# Donor–acceptor averaging and the H/D ratio in proton-coupled electron transfer

## Problem

An electron transfer in a crystal is coupled to the shift of a proton, or of a deuteron, from a donor atom to an acceptor atom. The donor–acceptor distance $R$ vibrates.

(a) Express the rate through a thermal mean of the squared vibrational overlap.
(b) Evaluate this mean.
(c) Find the distance at which transfer mostly takes place.
(d) Derive the H/D ratio of the rates and its temperature dependence.
(e) Examine the zero-point limit.
(f) Evaluate the ratio for a cold molecular crystal.

## Premises and conventions

The label $L$ stands for H or D, $x=R-R_0$ is the displacement from the equilibrium distance $R_0$, and $k$ without a subscript is the Boltzmann constant. Rates are written $k_{\mathrm H}$ and $k_{\mathrm D}$.

1. The electronic coupling $V$ is weak, so that the golden rule applies, and it depends neither on $R$ nor on the isotope. The transfer connects the lowest vibrational level of the proton or deuteron on the donor side with the lowest one on the acceptor side.
2. The overlap of these two vibrational functions is $S_L(x)=S_{L}e^{-\alpha_L x}$, with constants $S_L>0$ and $\alpha_{\mathrm D}>\alpha_{\mathrm H}>0$. Here $S_L$ without an argument is the overlap at $R_0$.
3. Before the transfer, $x$ is the coordinate of a harmonic mode of effective mass $M$ and angular frequency $\Omega$ in thermal equilibrium at temperature $T$. The values of $R_0$, $M$ and $\Omega$ are the same for H and D.
4. All other modes are independent of $x$. They enter through a thermally averaged density of states $F(T)$, which has the same value for all contributing pairs of initial and final states of the $x$ mode, and for both isotopes.

## (a) From the rate to a mean square overlap (3 marks)

Let $|n\rangle$ be the initial states of the $x$ mode, with thermal populations $p_n$, and let $|f\rangle$ be a complete orthonormal set of its final states. The golden rule gives

$$k_L=\frac{2\pi}{\hbar}V^2F(T)\sum_n p_n\sum_f\left|\langle f|S_L(x)|n\rangle\right|^2 .$$

Premise 4 has allowed $F$ to be taken out of both sums. Since $S_L(x)$ is real, completeness of the final states, $\sum_f|f\rangle\langle f|=1$, gives

$$\sum_f\langle n|S_L(x)|f\rangle\langle f|S_L(x)|n\rangle=\langle n|S_L(x)^2|n\rangle .$$

Hence

$$k_L=\frac{2\pi}{\hbar}V^2F(T)\,\langle S_L^2\rangle,\qquad \langle S_L^2\rangle=S_L^2\,\langle e^{-2\alpha_L x}\rangle ,$$

where the angle brackets without state labels denote the thermal mean. The final states need not belong to the same potential as the initial ones, because completeness alone was used.

## (b) The thermal mean (5 marks)

The isotope label is dropped from $\alpha$ in this part. Write the displacement with ladder operators that satisfy $[a,a^\dagger]=1$:

$$x=\ell\,(a+a^\dagger),\qquad \ell^2=\frac{\hbar}{2M\Omega},\qquad \mu=2\alpha\ell .$$

**Ordering.** For operators $A$ and $B$ whose commutator is a number, the Baker–Campbell–Hausdorff formula reads $e^{A+B}=e^Ae^Be^{-[A,B]/2}$. With $A=-\mu a^\dagger$ and $B=-\mu a$ the commutator is $[A,B]=-\mu^2$, so

$$e^{-2\alpha x}=e^{\mu^2/2}\,e^{-\mu a^\dagger}e^{-\mu a}.$$

**Expansion.** The thermal state is diagonal in $n$. Terms with unequal powers of $a^\dagger$ and $a$ therefore average to zero, and

$$\langle e^{-\mu a^\dagger}e^{-\mu a}\rangle=\sum_{j=0}^{\infty}\frac{\mu^{2j}}{(j!)^2}\,\langle (a^\dagger)^ja^j\rangle .$$

**Moments.** Put $q=e^{-\hbar\Omega/kT}$. The populations are $p_n=(1-q)q^n$, and $\langle n|(a^\dagger)^ja^j|n\rangle=n(n-1)\cdots(n-j+1)$. Differentiating the geometric series $j$ times gives

$$\langle (a^\dagger)^ja^j\rangle=(1-q)\,q^j\frac{d^j}{dq^j}\frac{1}{1-q}=j!\left(\frac{q}{1-q}\right)^j=j!\,\bar n^{\,j},\qquad \bar n=\frac{q}{1-q}.$$

**Summation.** The series is now $\sum_j(\mu^2\bar n)^j/j!=e^{\mu^2\bar n}$. Together with the ordering factor,

$$\langle e^{-2\alpha x}\rangle=\exp\left[\mu^2\left(\bar n+\tfrac12\right)\right].$$

Since $\bar n+\tfrac12=\tfrac12\coth(\hbar\Omega/2kT)$ and $\mu^2=2\alpha^2\hbar/(M\Omega)$, the result is

$$\boxed{\langle S_L^2\rangle=S_L^2\exp\left[\frac{\alpha_L^2\hbar}{M\Omega}\coth\frac{\hbar\Omega}{2kT}\right]}$$

**Classical limit.** For $\hbar\Omega/2kT\to0$, $\coth u\to1/u$ gives

$$\langle S_L^2\rangle\to S_L^2\exp\left[\frac{2\alpha_L^2kT}{M\Omega^2}\right].$$

## (c) The dominant distance (3 marks)

The mean in part (b) holds for every real $\alpha$, so it is the moment generating function of $x$. It has the form $e^{(2\alpha)^2\sigma^2/2}$ with

$$\sigma^2=\frac{\hbar}{2M\Omega}\coth\frac{\hbar\Omega}{2kT}.$$

A moment generating function that is finite for all real arguments determines its distribution. The distribution of $x$ is therefore the Gaussian

$$P(x)=\frac{1}{\sqrt{2\pi}\,\sigma}\,e^{-x^2/2\sigma^2}.$$

The contribution of a displacement $x$ to the rate is proportional to $P(x)e^{-2\alpha_Lx}$. Completing the square in its exponent gives

$$-\frac{x^2}{2\sigma^2}-2\alpha_Lx=-\frac{(x+2\alpha_L\sigma^2)^2}{2\sigma^2}+2\alpha_L^2\sigma^2 .$$

The contributions form a Gaussian of unchanged width $\sigma$, centred at

$$x_L^*=-2\alpha_L\sigma^2=-\frac{\alpha_L\hbar}{M\Omega}\coth\frac{\hbar\Omega}{2kT}.$$

The dominant distance is thus shorter than $R_0$. In the classical limit the shortening is $2\alpha_LkT/(M\Omega^2)$; for $T\to0$ it is $\alpha_L\hbar/(M\Omega)$. Because $\alpha_{\mathrm D}>\alpha_{\mathrm H}$, the deuteron transfers at a shorter dominant distance than the proton. The last term of the completed square, $2\alpha_L^2\sigma^2$, reproduces the exponent of part (b).

## (d) The H/D ratio and its temperature dependence (4 marks)

The factors $V^2$ and $F(T)$ are common to both isotopes and cancel:

$$\boxed{\frac{k_{\mathrm H}}{k_{\mathrm D}}=\left(\frac{S_{\mathrm H}}{S_{\mathrm D}}\right)^2\exp\left[-\frac{\hbar(\alpha_{\mathrm D}^2-\alpha_{\mathrm H}^2)}{M\Omega}\coth\frac{\hbar\Omega}{2kT}\right]}$$

The classical limit of the mode gives

$$\frac{k_{\mathrm H}}{k_{\mathrm D}}\to\left(\frac{S_{\mathrm H}}{S_{\mathrm D}}\right)^2\exp\left[-\frac{2kT(\alpha_{\mathrm D}^2-\alpha_{\mathrm H}^2)}{M\Omega^2}\right].$$

Define the apparent activation energy by $E_L=kT^2\,d\ln k_L/dT$. Then $E_{\mathrm D}-E_{\mathrm H}=-kT^2\,d\ln(k_{\mathrm H}/k_{\mathrm D})/dT$. With $u=\hbar\Omega/2kT$,

$$\frac{d}{dT}\coth u=-\frac{1}{\sinh^2u}\,\frac{du}{dT}=\frac{u}{T\sinh^2u},$$

and $kT^2\cdot u/T=\hbar\Omega/2$, so that

$$E_{\mathrm D}-E_{\mathrm H}=\frac{\hbar^2(\alpha_{\mathrm D}^2-\alpha_{\mathrm H}^2)}{2M\sinh^2(\hbar\Omega/2kT)} .$$

This difference is positive at every $T>0$. The H/D ratio therefore falls as the crystal is warmed.

In the classical limit $\sinh u\to u$, and the difference becomes $2(kT)^2(\alpha_{\mathrm D}^2-\alpha_{\mathrm H}^2)/(M\Omega^2)$. This equals the difference of the strain energies $\tfrac12M\Omega^2(x_L^*)^2$ at the two dominant distances, as substitution of $x_L^*=-2\alpha_LkT/(M\Omega^2)$ shows.

## (e) The zero-point limit (3 marks)

For $T\to0$, $\coth u\to1$, and the ratio reaches a plateau:

$$\left.\frac{k_{\mathrm H}}{k_{\mathrm D}}\right|_{T\to0}=\left(\frac{S_{\mathrm H}}{S_{\mathrm D}}\right)^2\exp\left[-\frac{\hbar(\alpha_{\mathrm D}^2-\alpha_{\mathrm H}^2)}{M\Omega}\right].$$

The classical formula tends to $(S_{\mathrm H}/S_{\mathrm D})^2$ instead and misses the factor due to zero-point motion. Since $\tanh u<u$ for $u>0$, one has $\coth u>1/u$. The classical formula thus overestimates the ratio at every finite temperature.

**What premise 4 demands here.** Suppose that the $x$ mode has the same harmonic potential after the transfer. The ordering formula with $\lambda_L=\alpha_L\ell$ in place of $\mu$, together with $a|0\rangle=0$, gives

$$e^{-\alpha_Lx}|0\rangle=e^{\lambda_L^2/2}\,e^{-\lambda_La^\dagger}|0\rangle,\qquad
|\langle n|e^{-\alpha_Lx}|0\rangle|^2=e^{\lambda_L^2}\frac{\lambda_L^{2n}}{n!}.$$

The sum over $n$ is $e^{2\lambda_L^2}=e^{\alpha_L^2\hbar/(M\Omega)}$, in agreement with part (b). The channel $n=0$ alone would give $e^{\lambda_L^2}$, which has half the exponent. The plateau formula therefore includes transfers that leave the mode excited, even though it starts in its ground state.

Divided by their sum, the weights form a Poisson distribution with mean $\lambda_L^2$. The mean energy left in the mode is

$$\lambda_L^2\hbar\Omega=\frac{\hbar^2\alpha_L^2}{2M}.$$

Premise 4 requires that the other modes and the reaction energy supply this energy with an unchanged $F$ for all $n$ that carry weight.

## (f) Numerical illustration: a cold molecular crystal (4 marks)

Consider a model hydrogen-bonded molecular crystal that forms the gate dielectric of a cooled transistor. An electron passes from one molecule to a neighbouring trap while a proton or deuteron shifts along a hydrogen bond. All parameters of the model are assumed:

- decay constants $\alpha_{\mathrm H}=$ 25 Å⁻¹ and $\alpha_{\mathrm D}=$ 35 Å⁻¹
- overlap ratio at $R_0$: $S_{\mathrm H}/S_{\mathrm D}=$ 20
- effective mass $M=$ 100 amu
- quantum of the donor–acceptor mode $\hbar\Omega=$ 20 meV

The crystal is held at 10 K.

**Regime.** Here $\hbar\Omega/2kT=$ 11.6, and $\coth(\hbar\Omega/2kT)$ exceeds 1 by 1.7 × 10⁻¹⁰. The zero-point formula applies.

**Exponents.** The length scale of the mode follows from $\hbar/(M\Omega)=$ 0.00209 Å². The averaging exponents are

$\alpha_{\mathrm H}^2\hbar/(M\Omega)=$ 1.31 for the proton and $\alpha_{\mathrm D}^2\hbar/(M\Omega)=$ 2.56 for the deuteron.

Zero-point motion enhances the mean square overlap by the factors 3.69 and 12.9, respectively.

**Distances.** The dominant distance is shortened by 0.0523 Å for the proton and by 0.0732 Å for the deuteron.

**Ratio.** The overlaps at $R_0$ alone would give $(S_{\mathrm H}/S_{\mathrm D})^2=$ 400. Zero-point averaging multiplies this by 0.285, so that

$k_{\mathrm H}/k_{\mathrm D}=$ **114**.

The table compares this state with the same model at 100 K.

| Quantity | 10 K | 100 K |
|---|---|---|
| $\coth(\hbar\Omega/2kT)$ | 1.00 | 1.22 |
| $k_{\mathrm H}/k_{\mathrm D}$, quantum mode | 114 | 86.9 |
| $k_{\mathrm H}/k_{\mathrm D}$, classical formula | 359 | 136 |
| $E_{\mathrm D}-E_{\mathrm H}$ in meV | 4.18 × 10⁻⁹ | 6.06 |

At 10 K the classical formula is too large by a factor of 3.15.

The plot below shows both forms of $k_{\mathrm H}/k_{\mathrm D}$ against temperature, with $\alpha_{\mathrm H}=$ 25 Å⁻¹, $\alpha_{\mathrm D}=$ 35 Å⁻¹, $S_{\mathrm H}/S_{\mathrm D}=$ 20, $M=$ 100 amu and $\hbar\Omega=$ 20 meV held fixed. On cooling, the quantum result levels off at the zero-point limit, whereas the classical formula keeps rising towards $(S_{\mathrm H}/S_{\mathrm D})^2=$ 400. On warming, both ratios fall and the curves draw together.

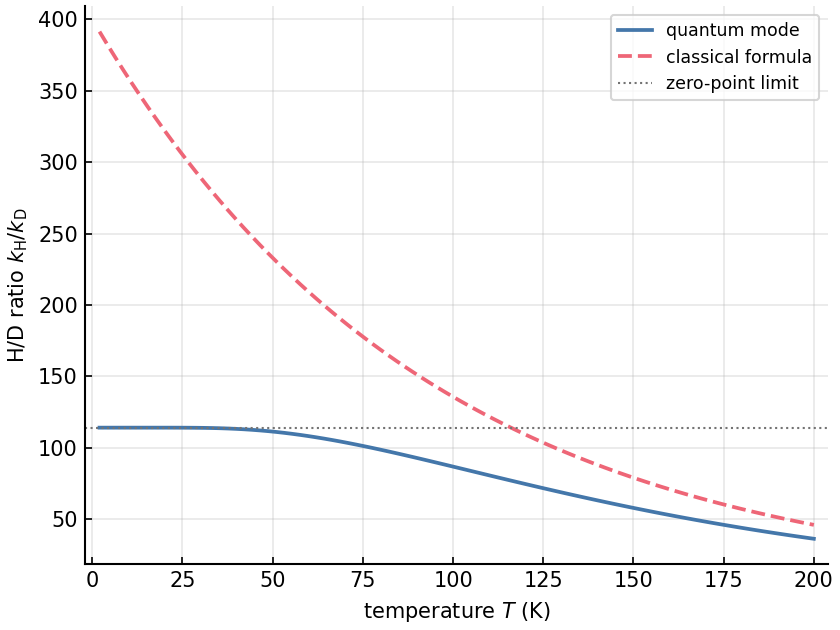

**Energy left in the mode.** If the potential of the mode is unchanged by the transfer, the mean energy deposited in it is 13.1 meV for the proton and 25.6 meV for the deuteron. The ratio of 114 holds for this model under the premise that $F$ is constant over the corresponding range of final states.